# Algebraic slow-down of restoring a one with an underboosted wordline

## Statement

A DRAM cell stores its charge on a capacitance $C_s$, reached from the bitline through an n-channel access transistor. The wordline is at $V_{PP}$, the bitline at $V_B$ and the storage node at $V_s$. Define the follower limit and the deficit

$$V_F = V_{PP}-V_T,\qquad u = V_F - V_s .$$

If $V_B\ge V_F$ throughout the restore and the initial deficit $u_0$ is positive, then

$$u(t)=\frac{u_0}{1+\dfrac{k\,u_0\,t}{2C_s}},\qquad \lim_{t\to\infty} t\,u(t)=\frac{2C_s}{k}. \tag{1}$$

The cell approaches $V_F$, not the bitline voltage, and it does so with a $1/t$ tail. The time from $u_0$ to a smaller deficit $d$ is

$$t(d)=\frac{2C_s}{k}\left(\frac1d-\frac1{u_0}\right). \tag{2}$$

**Premises and conventions.** Current $I$ is positive from bitline to cell. The gain $k$ is defined by the square law: with source at the cell and drain at the bitline,

$$I=\begin{cases}\dfrac{k}{2}\,u^2, & V_B-V_s\ge u \quad\text{(saturation)},\\ k\left[u\,(V_B-V_s)-\dfrac{(V_B-V_s)^2}{2}\right], & 0\le V_B-V_s<u \quad\text{(triode)},\end{cases} \tag{3}$$

for $u>0$, and $I=0$ when neither end of the channel lies below $V_F$. The threshold $V_T$ is constant, $V_{PP}$ is constant during the restore, and the storage node has no leakage and no capacitive coupling to the wordline. Time starts when the wordline has reached $V_{PP}$.

## Smallest model with a drooping supply

The model has one storage node and one supply node. The bitline is an ideal source at $V_B=$ 1.1 V, and every restore starts from $V_s(0)=$ 0.6 V. The assumed cell parameters are $V_T=$ 0.9 V, $k=$ 20 µA/V² and $C_s=$ 10 fF.

The wordline supply is a reservoir capacitance $C_R$, initially at $V_0=$ 2.2 V. Each activation connects it to a wordline load $C_W$ that starts uncharged. The assumed values are $C_R=$ 240 pF and $C_W=$ 10 pF. The pump delivers no charge during the burst. Each row is closed, its load disconnected and discharged to ground, before the next row opens. The level seen by row $n$ of the burst is

$$V_{PP,n}=V_0\left(\frac{C_R}{C_R+C_W}\right)^{n}. \tag{4}$$

Row $n$ is a source follower when $V_{PP,n}-V_T\le V_B$, that is, when

$$n\ \ge\ n^*=\frac{\ln\left[V_0/(V_B+V_T)\right]}{\ln(1+C_W/C_R)} . \tag{5}$$

Here $n^*=$ 2.33, so rows 1 and 2 are boosted and row 3 is the first follower. After a restore time of 30 ns the model gives:

| Row | $V_{PP,n}$ (V) | $V_F$ (V) | Regime | Distance from final voltage (mV) | $V_s$ (V) |
|---|---|---|---|---|---|
| 1 | 2.112 | 1.212 | triode | 0.187 | 1.100 |
| 2 | 2.028 | 1.128 | triode | 11.5 | 1.089 |
| 3 | 1.946 | 1.046 | follower | 31.0 | 1.015 |
| 4 | 1.869 | 0.9686 | follower | 30.6 | 0.9380 |

The final voltage is $V_B$ in rows 1 and 2 and $V_F$ in rows 3 and 4. A follower row therefore has two losses relative to the bitline: the static loss $V_B-V_F$, which waiting does not remove, and the deficit $u(t)$, which decays algebraically. In row 4 they are 131 mV and 30.6 mV.

## Proof of the follower law

Suppose $V_B\ge V_F$ and $u>0$. Then $V_B-V_s\ge V_F-V_s=u$, so the transistor is in saturation. Its current is $ku^2/2$ and does not contain $V_B$. Charge conservation at the storage node gives

$$C_s\frac{dV_s}{dt}=\frac{k}{2}u^2 .$$

Since $V_F$ is constant, $dV_s/dt=-du/dt$, and

$$\frac{du}{dt}=-\frac{k}{2C_s}u^2
\quad\Longrightarrow\quad
\frac{d}{dt}\left(\frac1u\right)=\frac{k}{2C_s}
\quad\Longrightarrow\quad
\frac1{u(t)}=\frac1{u_0}+\frac{kt}{2C_s}. \tag{6}$$

Inverting the last relation gives (1), and solving it for $t$ gives (2). The solution stays positive at every finite time, so the assumption $u>0$ is preserved. ∎

Three consequences follow from (6).

- **Successive halvings take longer.** Going from $u$ to $u/2$ takes $2C_s/(ku)$. The next halving starts from $u/2$ and takes twice as long.
- **The start is forgotten.** Because $1/u_0>0$, every starting value obeys $u(t)<2C_s/(kt)$ for $t>0$. At 30 ns this bound is 33.3 mV for both follower rows.
- **The effective rate falls.** The logarithmic rate $-u^{-1}\,du/dt=ku/(2C_s)$ is proportional to the deficit itself. An exponential would have a constant rate.

## Proof of the droop law

Before activation $n$ the reservoir holds $C_RV_{PP,n-1}$ and the wordline load holds no charge. After connection they share one voltage, so

$$(C_R+C_W)V_{PP,n}=C_RV_{PP,n-1}.$$

Iteration from $V_{PP,0}=V_0$ gives (4). The follower condition is $V_0(1+C_W/C_R)^{-n}\le V_B+V_T$. Taking logarithms gives (5). ∎

## The boosted rows: why the condition matters

For a constant bitline voltage below the follower limit, define the boost margin and the distance from the bitline,

$$m=V_F-V_B>0,\qquad w=V_B-V_s .$$

Then $u=w+m>w$, so the transistor is in the triode regime. Equation (3) becomes

$$I=k\left[(w+m)w-\frac{w^2}{2}\right]=\frac{k}{2}\,w(w+2m),$$

and therefore

$$\frac{dw}{dt}=-\frac{k}{2C_s}\,w(w+2m). \tag{7}$$

It follows that

$$\frac{d}{dt}\ln\frac{w+2m}{w}=-\frac{2m}{w(w+2m)}\frac{dw}{dt}=\frac{km}{C_s}.$$

With $w(0)=w_0>0$, integration and solution for $w$ give

$$w(t)=\frac{2m\,w_0}{(w_0+2m)\,e^{kmt/C_s}-w_0}. \tag{8}$$

At late times $w$ approaches $\dfrac{2mw_0}{w_0+2m}\,e^{-kmt/C_s}$. The tail is exponential, with time constant $C_s/(km)$. In row 1 this constant is 4.46 ns; in row 2, where droop has consumed more of the margin, it is 18.2 ns.

As $m\to0^+$ at fixed $t$, the exponential in (8) may be expanded to first order:

$$w(t)\to\frac{2mw_0}{2m+w_0kmt/C_s}=\frac{w_0}{1+kw_0t/(2C_s)} .$$

This is (1) with $u_0=w_0$, as it must be when $V_F=V_B$. The two regimes join continuously at the boundary, while the exponential time constant diverges as $1/m$.

The time to reach $w=d$ in a boosted row follows from (8):

$$t(d)=\frac{C_s}{km}\ln\frac{w_0(d+2m)}{d(w_0+2m)} . \tag{9}$$

Equations (9) and (2) give these times for the first and the fourth row:

| Distance $d$ from final voltage (mV) | Row 1, boosted (ns) | Row 4, follower (ns) |
|---|---|---|
| 100 | 3.60 | 7.29 |
| 10 | 12.4 | 97.3 |
| 1 | 22.5 | 997 |

The last reduction of $d$ costs 10.1 ns in row 1 and 900 ns in row 4. Row 4 also ends at the lower voltage $V_F$.

The distance from the final voltage, $w$ in rows 1 and 2 and $u$ in row 4, is plotted on a logarithmic scale against the restore time, with $V_B=$ 1.1 V, $V_s(0)=$ 0.6 V, $k=$ 20 µA/V² and $C_s=$ 10 fF held fixed. The boosted rows settle into straight lines, the mark of an exponential tail, and the line of row 2 is less steep because its boost margin is smaller. The curve of row 4 keeps flattening, as the $1/t$ law requires.

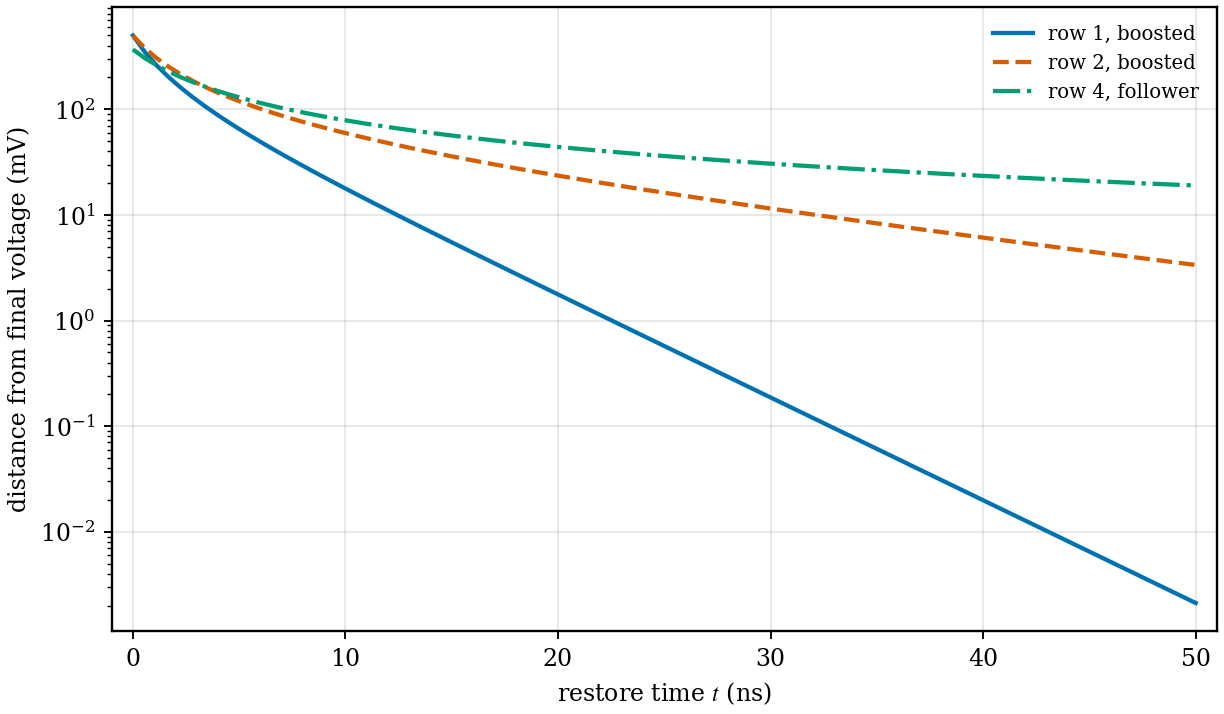

## A further droop during the restore

Let $V_{PP}$ fall abruptly by $\Delta$ at time $t_1$, because another load is connected to the supply. The follower limit falls by $\Delta$, while $V_s$ is continuous. The deficit therefore jumps from $u_1=u(t_1)$ to $u_1-\Delta$. The condition $V_B\ge V_F$ remains true, since $V_F$ has decreased.

If $u_1>\Delta$, the follower law restarts:

$$\frac1{u(t)}=\frac1{u_1-\Delta}+\frac{k(t-t_1)}{2C_s},\qquad t>t_1. \tag{10}$$

If $u_1\le\Delta$, neither end of the channel lies below the new $V_F$. The current is zero and the cell keeps the voltage it had at $t_1$.

For row 4, take $t_1=$ 10 ns and $\Delta=$ 20 mV. The deficit just before the step is 78.7 mV and just after it 58.7 mV. At 30 ns it has fallen to 27.0 mV, measured from the new limit. The cell voltage is then 0.9216 V, which is 16.4 mV below its value without the step.

## Comparison with the general statement

The model uses a constant bitline voltage. The proof of (1) uses the inequality $V_B(t)\ge V_F$ and no other property of the bitline. Every bitline waveform that satisfies this inequality thus gives the same cell waveform, for the same $u_0$, $k$, $C_s$ and $V_F$.

The remaining parameters can be scaled away. With

$$x=\frac{u}{u_0},\qquad \tau=\frac{k u_0t}{2C_s},$$

equation (1) becomes $x=1/(1+\tau)$. Rows 3 and 4 lie on this one curve; droop changes their time unit $2C_s/(ku_0)$, which is 2.24 ns in row 3 and 2.71 ns in row 4. The single-cell model thus reproduces the general follower law without approximation under the stated premises, and its boosted rows show that the $1/t$ tail gives way to an exponential when $V_B$ is held below $V_F$.